# How much iron stays in a silicon wafer under a molten aluminium layer?

A silicon wafer 180 µm thick contains iron at a mean concentration of 10¹³ cm⁻³. Its rear face carries a screen-printed aluminium layer 20 µm thick, free of iron at the start. The stack is held at 850 °C, where the aluminium has become an Al-Si melt in contact with the remaining solid silicon.

I want the fraction of the iron that is still in the wafer at equilibrium. Three points are unclear to me:

1. The melt contains dissolved silicon as well as aluminium. Which number of atoms measures the size of the getter?
2. Where does the segregation coefficient enter, and in which convention?
3. The silicon that dissolves brings its own iron into the melt. Does this need a separate correction?

---

## Answer

The size of the getter is the total number of atoms in the melt, aluminium plus dissolved silicon. With $n_\mathrm{Al}$ aluminium atoms per area and a silicon mole fraction $x$ on the liquidus,

$$n_L=\frac{n_\mathrm{Al}}{1-x},\qquad \varphi=\frac{1}{1+K\,n_L/n_W}.$$

Here $\varphi$ is the fraction of the initial iron that stays in the wafer, $n_W$ is the number of silicon atoms per area that remain solid, and $K$ is the segregation coefficient in mole fractions, melt over solid. The iron carried in by the dissolving silicon is already counted in this $\varphi$. The derivation follows.

### Premises and conventions

All amounts are numbers of atoms per wafer area. The pressure is fixed.

- **P1.** At the temperature $T$ two phases coexist in equilibrium: solid silicon and an Al-Si melt. Apart from trace iron, the solid is pure silicon, so all the aluminium is in the melt.
- **P2.** No aluminium, silicon or iron leaves the stack.
- **P3.** Iron is dilute in both phases, and its chemical potential in each has the dilute-solution form. Results are taken to leading order in the iron content.
- **P4.** All the iron is dissolved in one of the two phases. There is no third phase such as a silicide, and no iron is held at interfaces.
- **P5.** The iron has reached equilibrium between wafer and melt.

The initial wafer has $n_0$ silicon atoms per area. The iron amounts at equilibrium are $m_S$ in the solid and $m_L$ in the melt. The iron contents of the phases are

$$X_S=\frac{m_S}{n_W},\qquad X_L=\frac{m_L}{n_L}.$$

These are iron atoms per host atom. A mole fraction proper is $m/(n+m)=X/(1+X)$, which equals $X$ to leading order, so under P3 the two scales agree. The segregation coefficient is $K=X_L/X_S$; a value above 1 favours the melt.

### Step 1: the size of the melt

Leave out the trace iron for the moment. Gibbs' phase rule at fixed pressure gives $2-2+1=1$ degree of freedom for two components in two phases. Once $T$ is chosen, the composition of the melt is therefore fixed. Its silicon mole fraction is the liquidus value $x=x_\mathrm{Si}(T)$.

A fraction $1-x$ of the melt's atoms is aluminium and a fraction $x$ is silicon. The two atom balances are

$$(1-x)\,n_L=n_\mathrm{Al},\qquad x\,n_L+n_W=n_0 .$$

The first gives the size of the melt, and the second then gives the remaining wafer:

$$n_L=\frac{n_\mathrm{Al}}{1-x},\qquad n_W=n_0-\frac{x}{1-x}\,n_\mathrm{Al}.\tag{1}$$

This is the lever rule. To see it in the usual form, let $z=n_0/(n_0+n_\mathrm{Al})$ be the silicon mole fraction of the whole stack. Then $n_\mathrm{Al}=(1-z)(n_0+n_\mathrm{Al})$, and (1) becomes

$$\frac{n_L}{n_0+n_\mathrm{Al}}=\frac{1-z}{1-x}.$$

The numerator is the distance in composition from the stack to pure solid silicon, and the denominator is the distance from the melt to pure solid silicon.

Coexistence requires $n_W>0$, hence

$$n_0>\frac{x}{1-x}\,n_\mathrm{Al}.$$

If the wafer holds less silicon than this, it dissolves completely and P1 is not met.

Equation (1) settles the first question. Counting aluminium alone would make the getter too small by the factor $1-x$.

### Step 2: why the iron contents have a fixed ratio

Under P3 the iron-dependent part of the free energy per area is

$$G=m_S\left[g_S+k_BT\left(\ln\frac{m_S}{n_W}-1\right)\right]+m_L\left[g_L+k_BT\left(\ln\frac{m_L}{n_L}-1\right)\right].$$

The constants $g_S$ and $g_L$ are the standard chemical potentials per iron atom, on the scale of iron atoms per host atom. The value of $g_L$ belongs to a melt of liquidus composition.

The host amounts $n_W$ and $n_L$ can be held at the values (1). Iron shifts them by amounts of first order in the iron content. The host's own free energy is at its minimum there, so it changes in second order. The expression above is already proportional to the iron amounts, so the shift changes it in second order too. Both changes drop out at leading order.

Let $M$ be the total iron per area and $y=m_S/M$ the fraction in the wafer, so that $m_L=(1-y)M$. Differentiating a term $m[g+k_BT(\ln(m/n)-1)]$ with respect to $m$ gives $g+k_BT\ln(m/n)$, since the derivative of the logarithm cancels the $-1$. Therefore

$$\frac{dG}{dy}=M\left[g_S-g_L+k_BT\ln\frac{y\,n_L}{(1-y)\,n_W}\right].$$

The second derivative is

$$\frac{d^2G}{dy^2}=\frac{M\,k_BT}{y(1-y)}>0\qquad(0<y<1),$$

so a stationary point is the minimum. Setting the first derivative to zero and using $X_L/X_S=(1-y)n_W/(y\,n_L)$ gives

$$K=\frac{X_L}{X_S}=\exp\left(\frac{\Delta}{k_BT}\right),\qquad \Delta=g_S-g_L.\tag{2}$$

The ratio does not depend on how much iron is present. It depends on $T$ directly, and also through the composition of the melt, which $T$ fixes along the liquidus.

### Step 3: the iron balance

By P2 and P4 the iron is conserved and sits in the two phases:

$$m_S+m_L=M .$$

Equation (2) gives the second relation:

$$m_L=X_L\,n_L=K\,X_S\,n_L=K\,\frac{n_L}{n_W}\,m_S .$$

Inserting it in the balance yields $m_S\,(1+K\,n_L/n_W)=M$. With $\varphi=m_S/M$,

$$\boxed{\;\varphi=\frac{1}{1+K\,n_L/n_W},\qquad n_L=\frac{n_\mathrm{Al}}{1-x_\mathrm{Si}(T)}\;}\tag{3}$$

The product $A=K\,n_L$ is the gettering capacity in silicon equivalents. In these terms $\varphi=n_W/(n_W+A)$, so the melt takes up iron like $A$ additional silicon atoms per area would at the wafer's own iron content.

Inserting (1) and multiplying numerator and denominator by $1-x$ expresses the result in the amounts present before heating:

$$\varphi=\frac{(1-x)\,n_0-x\,n_\mathrm{Al}}{(1-x)\,n_0-x\,n_\mathrm{Al}+K\,n_\mathrm{Al}}.\tag{4}$$

### Step 4: the iron carried in by dissolving silicon

Suppose the iron is spread evenly at first, with $X_0=M/n_0$ iron atoms per silicon atom. The melt then receives iron in two ways:

- with the dissolved silicon: $X_0\,(n_0-n_W)$;
- by diffusion out of the silicon that remains: $X_0\,n_W-m_S$.

The sum is $X_0n_0-m_S=M-m_S$, which is the $m_L$ of Step 3. The split between the two routes cancels, so (3) needs no correction, provided $M$ is the iron of the whole initial wafer.

The iron *content* of the remaining silicon has a different reference, because that silicon is thinner than the initial wafer:

$$\frac{X_S}{X_0}=\frac{m_S/n_W}{M/n_0}=\frac{n_0}{n_W}\,\varphi=\frac{n_0}{n_W+K\,n_L}.\tag{5}$$

Use (3) for the amount of iron left and (5) for its concentration.

### Step 5: if the coefficient is given in volume concentrations

Let $k_c=c_L/c_S$ be the ratio of iron atoms per volume. With $N_L$ and $N_S$ host atoms per volume in melt and solid, $c=XN$ in each phase, and so $k_c=K\,N_L/N_S$. The thicknesses $d_L$ and $d_W$ of melt and remaining wafer obey $n_L=N_Ld_L$ and $n_W=N_Sd_W$. Hence

$$K\,\frac{n_L}{n_W}=k_c\,\frac{N_S}{N_L}\cdot\frac{N_L\,d_L}{N_S\,d_W}=k_c\,\frac{d_L}{d_W}.$$

A mole-fraction coefficient goes with numbers of atoms, and a volume coefficient goes with thicknesses.

### Three consequences

**Aluminium needed for a target.** Write (4) as $\varphi K n_\mathrm{Al}=(1-\varphi)\,[(1-x)n_0-x\,n_\mathrm{Al}]$ and collect the terms in $n_\mathrm{Al}$:

$$n_\mathrm{Al}=\frac{(1-\varphi)(1-x)\,n_0}{\varphi K+(1-\varphi)\,x}.\tag{6}$$

**Iron in the aluminium.** If the layer itself brings $M_A$ iron atoms per area, the balance of Step 3 holds with $M+M_A$ in place of $M$, so $m_S=\varphi\,(M+M_A)$. The wafer ends with less iron than it had at the start when $\varphi\,(M+M_A)<M$, that is, when

$$M_A<M\left(\frac1\varphi-1\right)=M\,K\,\frac{n_L}{n_W}.\tag{7}$$

**Temperature.** From $\ln A=\ln n_\mathrm{Al}-\ln(1-x)+\ln K$,

$$\frac{d\ln A}{dT}=\frac{1}{1-x}\frac{dx}{dT}+\frac{d\ln K}{dT}.$$

Where the liquidus silicon fraction rises with temperature, the first term is positive because the melt grows. For a model with a temperature-independent $\Delta>0$, equation (2) gives $d\ln K/dT=-\Delta/(k_BT^2)$. Heating then raises the capacity if

$$\frac{dx}{dT}>(1-x)\,\frac{\Delta}{k_BT^2},\tag{8}$$

and lowers it if the inequality is reversed.

### Numerical illustration

Take the stack of the question at 850 °C. With the zero of the Celsius scale at 273.15 K, this is $T$ = 1123.15 K. The following parameters are assumed, so the results are those of a model stack.

| Assumed parameter | Value |
|---|---|
| Volume fraction of metal in the printed layer | 0.6 |
| Aluminium atoms per volume of metal | 6 × 10²² cm⁻³ |
| Silicon atoms per volume of wafer | 5 × 10²² cm⁻³ |
| Liquidus silicon fraction $x$ at this temperature | 0.3 |
| $\Delta$ for iron | 1.0 eV |

**Size of the melt.** The layer holds $n_\mathrm{Al}$ = 7.20 × 10¹⁹ cm⁻², the product of metal fraction, atomic density and thickness. Equation (1) gives $n_L$ = 1.03 × 10²⁰ cm⁻². Of these atoms, 3.09 × 10¹⁹ cm⁻² are silicon, which corresponds to 6.17 µm of dissolved wafer. The initial wafer has $n_0$ = 9.00 × 10²⁰ cm⁻², so solid silicon remains, with $n_W$ = 8.69 × 10²⁰ cm⁻².

**Segregation.** Equation (2) gives $K$ = 3.07 × 10⁴, and hence $K\,n_L/n_W$ = 3630. The capacity $A$ equals that of a silicon layer 63.2 cm thick.

**Iron left.** Equation (3) gives

$\varphi$ = 2.75 × 10⁻⁴.

The initial iron amounts to $M$ = 1.80 × 10¹¹ cm⁻², of which 4.95 × 10⁷ cm⁻² stays in the wafer. By (5) the mean concentration falls from 10¹³ cm⁻³ to 2.85 × 10⁹ cm⁻³. The melt ends with 1.75 × 10⁻⁹ iron atoms per host atom, consistent with the dilute limit of P3.

**The three consequences in the same model.** To leave a fraction 0.001 of the iron, (6) asks for a printed layer 5.64 µm thick, less than the layer present. By (7) the wafer still ends with less iron than it had at the start if the aluminium brings fewer than 9.08 × 10⁻⁶ iron atoms per aluminium atom. With $\Delta$ held constant, (8) puts the liquidus slope above which heating raises the capacity at 0.00644 per kelvin.

Step 3 is illustrated by plotting $\varphi$ from (3) against the thickness of the printed layer for three assumed values of $\Delta$, with the wafer kept at 180 µm and 850 °C and the other parameters as in the table. A thicker layer leaves less iron in every case, but the level depends strongly on $\Delta$. The curve for 1.0 eV meets the target at the 5.64 µm found above, whereas the one for the smallest $\Delta$ stays above the target over the whole range shown.

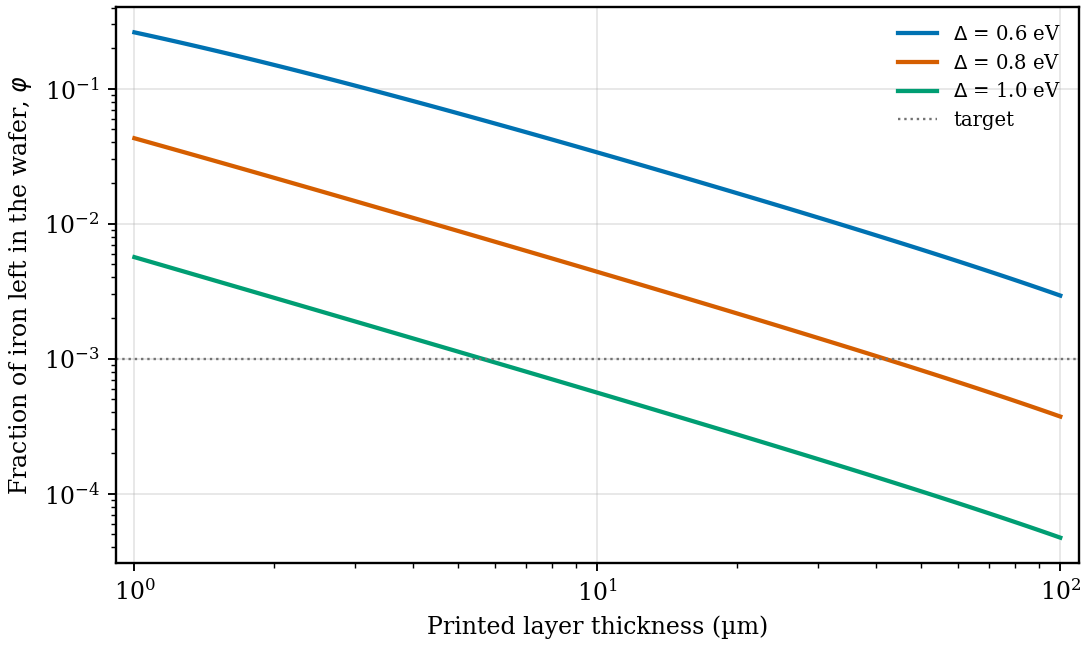

